Skew angle of mass-weighted coordinates: collinear Mu + H₂ and Mu + D₂

Result

Three point atoms A, B and C, with masses m_A, m_B, m_C and total mass M = m_A + m_B + m_C, move on a fixed line in this order. They obey nonrelativistic classical mechanics with a potential energy V that is a function of the two distances R_AB and R_BC. Define

Q₁ = a R_AB + b R_BC cos β,   Q₂ = b R_BC sin β,   (1)

with the positive scale factors a and b given by

a² = m_A(m_B + m_C)/M,   b² = m_C(m_A + m_B)/M,   (2)

and the skew angle β, taken between 0 and π/2, given by

cos²β = m_A m_C/[(m_A + m_B)(m_B + m_C)],   or   tan²β = m_B M/(m_A m_C).   (3)

Then the kinetic energy in the centre-of-mass frame is

T = ½[(dQ₁/dt)² + (dQ₂/dt)²].   (4)

The reaction A + BC → AB + C is thereby the motion of one particle of unit mass in the (Q₁, Q₂) plane, and the entrance and exit valleys of V meet at the angle β. For the masses given below, β = 77.0° for Mu + H₂ and β = 80.6° for Mu + D₂. As the mass of the attacking atom tends to zero, β tends to π/2.

Problem

A muonium atom, Mu, attacks H₂ or D₂ along the molecular axis. Thus A is Mu, and B and C have a common mass m, which is m_H or m_D. The given masses are

m_Mu = 0.114 amu,   m_H = 1.008 amu,   m_D = 2.014 amu,

with 1 amu = 1.6605 × 10⁻²⁷ kg. Take V to be independent of the masses, so that both reactions run on the same surface. The entrance valley is the line of constant R_BC at large R_AB, and the exit valley is the line of constant R_AB at large R_BC.

For parts (d) and (e), let V have a saddle point of height V‡ and the quadratic form

V = V‡ + ½(f x² + 2g x y + f y²),   (5)

where x and y are the displacements of R_AB and R_BC from their saddle-point values. The force constants f = 100 N/m and g = 140 N/m are assumed parameters of a model surface. The frequencies and mode directions that follow from them belong to this model.

(a) Derive equations (1) to (4) and show that β is the angle between the valleys.

(b) Evaluate a, b and β for both reactions, and find the angle through which a reaction path turns between the valleys.

(c) Expand β for a very light attacking atom and compare the expansion with the values from (b).

(d) Find the two normal-mode frequencies at the saddle point and the direction of the unstable mode.

(e) Find how the barrier frequency changes if the axes are scaled by a and b but drawn at right angles. Find also its limit for m_A → 0 with the skew retained.

Angles in formulas are in radians; numerical angles are marked as radians or degrees. A frequency ω is converted to a wavenumber as ω/(2πc), where c is the speed of light.

Solution

(a) Kinetic energy and skew angle

Let the positions on the line be z_A < z_B < z_C, so that R_AB = z_B − z_A and R_BC = z_C − z_B. Write u = dR_AB/dt and w = dR_BC/dt. Since V depends on the distances alone, the total momentum is conserved, and we work in the frame in which it vanishes. The three velocities then satisfy

v_B − v_A = u,   v_C − v_B = w,   m_A v_A + m_B v_B + m_C v_C = 0.

The solution of these linear equations is

v_A = −[(m_B + m_C)u + m_C w]/M,
v_B = [m_A u − m_C w]/M,
v_C = [m_A u + (m_A + m_B)w]/M.

Insert them into 2T = m_A v_A² + m_B v_B² + m_C v_C². The coefficient of u² is

[m_A(m_B + m_C)² + (m_B + m_C)m_A²]/M² = m_A(m_B + m_C)/M = a².

Exchange of A and C shows that the coefficient of w² is b². The coefficient of 2uw is

m_A m_C[(m_B + m_C) − m_B + (m_A + m_B)]/M² = m_A m_C/M.

Hence

2T = a²u² + 2(m_A m_C/M)uw + b²w².   (6)

Differentiating (1) and using cos²β + sin²β = 1 gives

(dQ₁/dt)² + (dQ₂/dt)² = a²u² + 2ab cos β uw + b²w².

This equals (6) for all u and w when

ab cos β = m_A m_C/M.   (7)

The right side is positive, so β is acute. Squaring (7) and dividing by a²b² from (2) gives the first form of (3). The identity (m_A + m_B)(m_B + m_C) − m_A m_C = m_B M then gives

sin²β = m_B M/[(m_A + m_B)(m_B + m_C)].

This is positive, so a real angle exists for any three positive masses. Division by cos²β gives the second form of (3), and (4) is proved. Lagrange's equations for T − V become d²Qᵢ/dt² = −∂V/∂Qᵢ for i = 1, 2, which are Newton's equations for unit mass.

Combining sin²β with (2) gives three relations that are needed below:

a² sin²β = μ_AB,   b² sin²β = μ_BC,   a²b² sin²β = m_A m_B m_C/M.   (8)

Here μ_AB = m_A m_B/(m_A + m_B) and μ_BC = m_B m_C/(m_B + m_C) are the reduced masses of the two diatomics. Equation (7) also gives (b/a) cos β = m_C/(m_B + m_C), so that (1) can be written

Q₁ = a[R_AB + m_C R_BC/(m_B + m_C)],   Q₂ = √μ_BC R_BC.   (9)

The bracket is the distance from A to the centre of mass of BC. Thus Q₁ measures the approach of the reactants and Q₂ the stretch of the reactant bond, each with the dimension of length times the square root of mass.

By (1), an increase of R_AB at fixed R_BC moves the point (Q₁, Q₂) along the unit vector e₁ = (1, 0), which is the direction of the entrance valley. An increase of R_BC at fixed R_AB moves it along e₂ = (cos β, sin β), the direction of the exit valley. Since e₁·e₂ = cos β, the valleys meet at the angle β. Any other linear coordinates in which T has the form (4) differ from Q₁, Q₂ by a rotation or reflection and a shift of origin. These operations preserve angles, so β is fixed by the masses.

(b) Values for the two reactions

For Mu + H₂ the total mass is M = 2.130 amu. Equations (2) and (3) give

a² = (0.114 amu)(2.016 amu)/(2.130 amu) = 0.1079 amu,

b² = (1.008 amu)(1.122 amu)/(2.130 amu) = 0.5310 amu,

cos²β = (0.114 amu)(1.008 amu)/[(1.122 amu)(2.016 amu)] = 0.05080.

The mass unit cancels in the last line, and β = 1.343 rad = 76.97°. The same steps with m = m_D give the second value in each of the following rows.

Quantity: Mu + H₂; Mu + D₂
M in amu: 2.130; 4.142
a in √amu: 0.3285; 0.3330
b in √amu: 0.7287; 1.017
b/a: 2.22; 3.06
cos β: 0.2254; 0.1637
sin β: 0.9743; 0.9865
tan²β: 18.68; 36.33
β: 76.97°; 80.58°

A change of R_BC at fixed R_AB therefore moves the point 2.22 times as far as an equal change of R_AB at fixed R_BC for Mu + H₂, and 3.06 times as far for Mu + D₂.

A reaction path arrives along −e₁ and leaves along e₂. The scalar product of these vectors is −cos β, so the direction changes by π − β. This is 103.0° for Mu + H₂ and 99.4° for Mu + D₂. The unsigned curvature κ of a smooth path is the rate at which its tangent turns per unit arc length s. Every smooth path with these initial and final directions consequently satisfies

∫κ ds ≥ π − β.

(c) Very light attacking atom

Put m_B = m_C = m, and define the deviation from a right angle, δ = π/2 − β, and the mass parameter η = √[m_A/(2m)]. Since tan δ = 1/tan β, equation (3) gives

tan δ = √[m_A/(m_A + 2m)] = η/√(1 + η²).   (10)

The right side rises monotonically from 0 to 1 as η goes from 0 to infinity. For a target with two equal masses, β therefore falls from π/2 to π/4 as m_A/m increases, and it passes through π/3 when all three masses are equal. The heavier target D₂ has the smaller η and hence the larger skew angle.

For small η the right side of (10) is η − η³/2 + O(η⁵). With arctan ξ = ξ − ξ³/3 + O(ξ⁵), this gives

β = π/2 − δ,   δ = η − (5/6)η³ + O(η⁵).   (11)

The deviation from a right angle thus vanishes as the square root of the mass ratio. The values are:

Quantity: Mu + H₂; Mu + D₂
η: 0.2378; 0.1682
δ from the first term of (11): 13.62°; 9.64°
δ from both terms of (11): 12.98°; 9.41°
δ from (10): 13.03°; 9.42°

The ratio of the two deviations from (10) is 1.383. By (11), its limit for m_A → 0 is √(m_D/m_H) = 1.414.

(d) Normal modes at the saddle point

Let q₁ and q₂ be the displacements of Q₁ and Q₂ from the saddle point. Inversion of (1) gives

x = (q₁ − q₂ cot β)/a,   y = q₂/(b sin β).

Substitution into (5) yields V = V‡ + ½(W₁₁q₁² + 2W₁₂q₁q₂ + W₂₂q₂²), with

W₁₁ = f/a²,
W₁₂ = [g/(ab) − (f/a²) cos β]/sin β,
W₂₂ = [(f/a²) cos²β − 2(g/(ab)) cos β + f/b²]/sin²β.

Because the mass in (4) is unity, the normal modes are the eigenvectors of the symmetric matrix W. A mode with eigenvalue λ and amplitude q obeys d²q/dt² = −λq. The trace S and the determinant P of W are

S = [f/a² + f/b² − 2(g/(ab)) cos β]/sin²β,   P = (f² − g²)/(a²b² sin²β).   (12)

Equations (7) and (8) give cos β/(ab sin²β) = 1/m_B, so that S = f/μ_AB + f/μ_BC − 2g/m_B. For m_B = m_C = m,

S = f/m_A + (3f − 2g)/m,   P = (f² − g²)(m_A + 2m)/(m_A m²),   (13)

and the eigenvalues are

λ± = S/2 ± √(S²/4 − P).   (14)

Since g > f > 0, the determinant is negative and the eigenvalues have opposite signs. The positive one defines the stable vibration, with ω_s = √λ₊. The negative one defines the barrier frequency ω‡ = √(−λ₋). Along the corresponding unstable mode, which is the reaction coordinate at the saddle point, the displacement varies as exp(±ω‡t).

For Mu + H₂, with the masses converted to kilograms and 1 N/(m kg) = 1 s⁻², equation (13) gives S = 5.40 × 10²⁹ s⁻² and P = −6.40 × 10⁵⁸ s⁻⁴. For Mu + D₂ it gives S = 5.34 × 10²⁹ s⁻² and P = −3.12 × 10⁵⁸ s⁻⁴.

Write the unit vector of the unstable mode as (−sin χ, cos χ), so that χ is its angle from the Q₂ axis toward negative Q₁. The first row of the eigenvalue equation is −(W₁₁ − λ₋) sin χ + W₁₂ cos χ = 0, whence

tan χ = W₁₂/(W₁₁ − λ₋).   (15)

Equations (14) and (15) give these results for the model:

Quantity: Mu + H₂; Mu + D₂
λ₊ in s⁻²: 6.40 × 10²⁹; 5.87 × 10²⁹
λ₋ in s⁻²: −1.00 × 10²⁹; −5.31 × 10²⁸
ω_s/(2πc) in cm⁻¹: 4248; 4069
ω‡/(2πc) in cm⁻¹: 1679; 1223
χ: 19.5°; 15.2°

In both reactions 0 < χ < π/4. Motion along (−sin χ, cos χ) then has x < 0 and y > 0: the new bond shortens while the old one lengthens. The reaction coordinate lies closer to the Q₂ axis, the stretch of BC, than to the Q₁ axis. The stable mode is perpendicular to it and lies closer to Q₁, the motion of Mu relative to the molecule.

(e) Effect of the skew, and the light-atom limit

Drawing the scaled axes a R_AB and b R_BC at right angles and treating them as coordinates of a unit mass amounts to deleting the cross term of (6). In (12) this sets cos β = 0 and sin β = 1 at unchanged a and b, so that S and P are replaced by

S₀ = f/a² + f/b²,   P₀ = (f² − g²)/(a²b²).

With these, (14) gives barrier wavenumbers of 1509 cm⁻¹ for Mu + H₂ and 1149 cm⁻¹ for Mu + D₂. They lie below the values of part (d) by 10.1 % and 6.1 %. The error is larger for Mu + H₂, whose skew angle is farther from π/2.

With the skew retained, let m_A → 0 at fixed m, f and g. By (13), m_A S → f and m_A P → 2(f² − g²)/m, so P/S² → 0. Equation (14) then gives λ₊/S → 1, and λ₋ = P/λ₊ tends to the limit of P/S. Therefore

ω_s² m_A → f,   ω‡² → 2(g² − f²)/(f m).   (16)

The stable frequency grows without bound, while the barrier frequency tends to a finite value that depends on the target mass. Since λ₋ < 0, equation (15) gives |tan χ| ≤ |W₁₂|/W₁₁ = |ga/(fb) − cos β|/sin β. This bound tends to zero with a and cos β, so the reaction coordinate turns into the Q₂ axis.

The limiting barrier wavenumbers of the model, from (16), are 1798 cm⁻¹ for H₂ and 1272 cm⁻¹ for D₂, in the ratio √(m_D/m_H) = 1.414. At the given muonium mass, with skew angles of 77.0° and 80.6°, the ratio of the barrier frequencies is 1.372.

The barrier wavenumber with the skew retained is compared in the figure with that for axes drawn at right angles, as a function of m_A for both targets at fixed f = 100 N/m and g = 140 N/m. As m_A → 0 and β tends to π/2, the two curves for each target merge at the limit given by (16). With increasing m_A both fall, the right-angle value faster, so that the error from neglecting the skew, 10.1 % for H₂ and 6.1 % for D₂ at the muonium mass, grows for heavier attacking atoms.

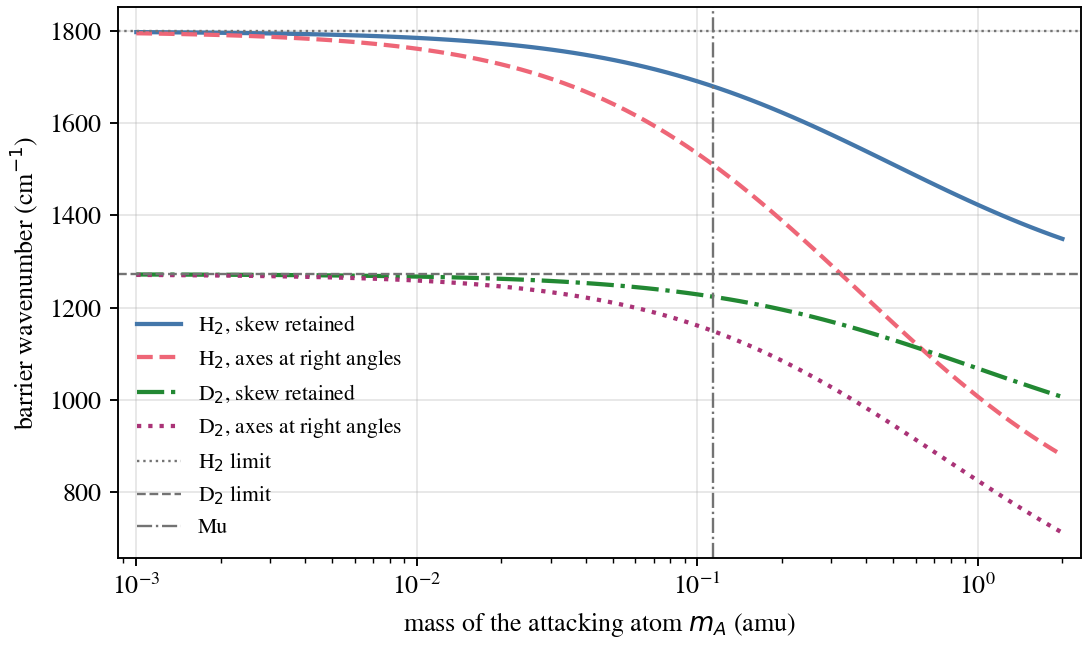

